## Substrate hot-electron injection and the critical launch distance

Electrons generated by light in a p-type substrate can gain enough energy in the depletion layer of a capacitor to enter its gate dielectric. Two quantities determine the injected fraction: the distance over which an electron must accelerate without a collision, and the probability that it does so.

### Premises and conventions

The coordinate $x$ is zero at the semiconductor–dielectric interface and increases into the semiconductor. The elementary charge $q$ is positive. The electrostatic potential $\psi(x)$ is zero in the neutral substrate, and $V_s=\psi(0)>0$ is the surface potential.

1. The acceptor density $N$ is uniform. For $0<x<W$ the space charge density is $-qN$; for $x>W$ the semiconductor is neutral and free of field. The charge of electrons in transit is left out of the space charge.
2. Light generates electrons in the neutral region. Those that diffuse to $x=W$ enter the depletion layer with zero kinetic energy and drift toward the interface. Their number is conserved in the layer.
3. Motion is one-dimensional. In any path element $dx$ an electron collides with probability $dx/L$, independently of its earlier path and energy, where $L$ is the mean free path.
4. Each collision removes all kinetic energy. The electron then starts again from rest toward the interface.
5. An electron enters the dielectric if it reaches $x=0$ with kinetic energy of at least $B$, the barrier height measured from the conduction-band edge at the interface. With less energy it does not enter.

### Potential in the depletion layer

With semiconductor permittivity $\varepsilon$, Poisson's equation is

$$
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon},\qquad 0<x<W .
$$

Both the potential and the field vanish at $x=W$. A first integration from $x$ to $W$ gives

$$
-\frac{d\psi}{dx}=\frac{qN}{\varepsilon}(W-x),
$$

and a second gives

$$
\psi(x)=\frac{qN}{2\varepsilon}(W-x)^2 .
$$

Setting $x=0$ yields

$$
V_s=\frac{qNW^2}{2\varepsilon},\qquad
\psi(x)=V_s\left(1-\frac{x}{W}\right)^2 .
$$

### Critical launch distance

An electron has potential energy $-q\psi(x)$. Suppose that it starts from rest at $x_0\le W$ and reaches the interface without a collision. Energy conservation reads

$$
-q\psi(x_0)=K(x_0)-qV_s ,
$$

so its kinetic energy on arrival is

$$
K(x_0)=qV_s\left[1-\left(1-\frac{x_0}{W}\right)^2\right].
$$

This function increases from zero at $x_0=0$ to $qV_s$ at $x_0=W$. If $qV_s<B$, no start from rest supplies the required energy. If $qV_s>B$, there is one threshold $x_0=d$ in the layer, fixed by $K(d)=B$:

$$
\left(1-\frac{d}{W}\right)^2=1-\frac{B}{qV_s}.
$$

Since $d\le W$, the quantity $1-d/W$ is not negative, and the positive square root applies:

$$
\boxed{d=W\left[1-\sqrt{1-\frac{B}{qV_s}}\,\right]}
$$

Because $K$ increases with $x_0$, the electron must start at $x_0\ge d$.

### Probability of injection

Let $S(x)$ be the probability that an electron crosses the last distance $x$ before the interface without a collision. Extending this distance by $dx$ multiplies the probability by $1-dx/L$. Hence

$$
\frac{dS}{dx}=-\frac{S}{L},\qquad S(0)=1,\qquad S(x)=e^{-x/L}.
$$

The last start from rest is either the last collision or, if there was no collision, the entry at $W$. The last collision lies between $x$ and $x+dx$ if a collision occurs there, with probability $dx/L$, and none follows, with probability $e^{-x/L}$. Entry at $W$ is the last start with probability $e^{-W/L}$. Injection requires that the last start lie at $d$ or farther from the interface, so the injected fraction is

$$
P=\int_d^W\frac{e^{-x/L}}{L}\,dx+e^{-W/L}
=\left(e^{-d/L}-e^{-W/L}\right)+e^{-W/L}.
$$

The terms in $W$ cancel:

$$
\boxed{P=e^{-d/L},\qquad qV_s>B}
$$

If the current density of electrons supplied at $W$ has magnitude $J_s$, the injected current density has magnitude $J_i=J_s e^{-d/L}$.

### Dependence on bias and surface field

Insert $W=\sqrt{2\varepsilon V_s/(qN)}$ into $d$ and multiply numerator and denominator by the sum of the two square roots:

$$
d=\sqrt{\frac{2\varepsilon}{qN}}\;
\frac{B/q}{\sqrt{V_s}+\sqrt{V_s-B/q}} .
$$

At fixed $N$ and $B$, the denominator increases with $V_s$. A larger surface potential therefore shortens the launch distance and raises $P$, even though it widens the depletion layer.

The field magnitude at the interface is $E_s=qNW/\varepsilon=2V_s/W$. In terms of this field,

$$
d=\frac{B}{qE_s}\,
\frac{2}{1+\sqrt{1-B/(qV_s)}} .
$$

For $qV_s>B$ the second factor lies between 1 and 2. The estimate $d_0=B/(qE_s)$, which assigns the surface field to the whole path, is thus too short. It overestimates the injected fraction by the factor $e^{(d-d_0)/L}$.

### Surface potential of the capacitor

The applied voltage is shared between semiconductor and dielectric. Let $V$ be the gate voltage relative to the substrate minus the flat-band voltage. The dielectric has thickness $t$, uniform permittivity $\varepsilon_i$ and capacitance per area $C_i=\varepsilon_i/t$; it contains the storage layer, which is initially uncharged. At the start of a voltage pulse no electrons have collected at the interface. Gauss's law then gives a dielectric voltage $qNW/C_i$, and

$$
V=\frac{qNW^2}{2\varepsilon}+\frac{qNW}{C_i}.
$$

With $\ell=\varepsilon/C_i$, this becomes $W^2+2\ell W-2\varepsilon V/(qN)=0$. Its positive root is

$$
W=-\ell+\sqrt{\ell^2+\frac{2\varepsilon V}{qN}} .
$$

During the pulse, the supplied electrons collect at the interface or in the dielectric. After a time $t_p$ their total charge per area has magnitude $Q=J_st_p$. A sheet of this charge at distance $y$ from the gate adds $Qy/\varepsilon_i$ to the dielectric voltage. Since $y\le t$, the addition is at most $Q/C_i$. Replacing $V$ by $V-Q/C_i$ therefore gives a lower bound on $W$, on $V_s$ and, at fixed $B$, on $P$ at the end of the pulse.

### Numerical illustration: an optically supplied capacitor at 8 V

Consider a model capacitor pulsed to a gate voltage of 8 V. Its assumed parameters are:

| Quantity | Assumed value |
|---|---:|
| Flat-band voltage | 0 V |
| Acceptor density $N$ | 10¹⁷ cm$^{-3}$ |
| Relative permittivity of the semiconductor | 12 |
| Relative permittivity of the dielectric | 4 |
| Dielectric thickness $t$ | 10 nm |
| Barrier $B$ | 3 eV |
| Mean free path $L$ | 10 nm |
| Supplied current density $J_s$ | 0.001 A cm$^{-2}$ |
| Pulse duration $t_p$ | 1 µs |

The length $\ell$ is 30 nm, and the voltage balance gives $W$ = 297 nm. The surface potential is $V_s$ = 6.66 V; the remaining 1.34 V falls across the dielectric. Since $qV_s>B$, the launch condition can be met:

$$
\frac{d}{W}=1-\sqrt{1-\frac{B}{qV_s}} .
$$

This ratio is 0.259, so $d$ = 76.9 nm. The injected fraction at the start of the pulse is

$P=e^{-d/L}$ = 4.57 × 10⁻⁴,

and the injected current density is $J_i$ = 4.57 × 10⁻⁷ A cm$^{-2}$.

The surface-field estimate would give $d_0$ = 67.0 nm and an injected fraction too large by a factor of 2.71.

The gap between the surface-field estimate and the full result narrows as the gate voltage rises. Both injected fractions are plotted for the start of the pulse, with $N$ = 10¹⁷ cm$^{-3}$, $t$ = 10 nm, $B$ = 3 eV, $L$ = 10 nm and the flat-band voltage and permittivities of the table held fixed; the vertical line marks the example at 8 V. The full result climbs most steeply at the low-voltage end, where $qV_s$ only just exceeds $B$.

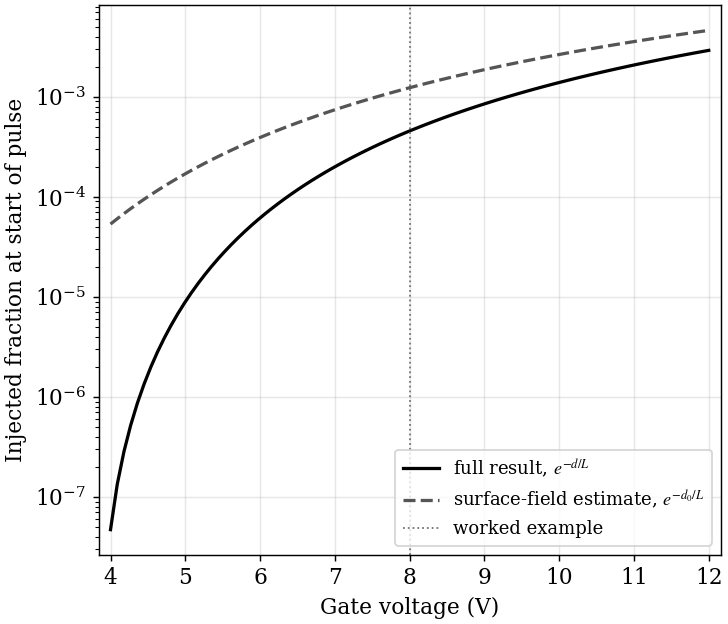

By the end of the pulse, the collected charge reduces the effective voltage by at most 2.82 mV. The corresponding decrease of $P$ is at most 0.20 percent of its initial value. In this model, an electron must therefore make its last start at least 76.9 nm from the interface at the beginning of the pulse, and a fraction 4.57 × 10⁻⁴ of the supplied electrons does so.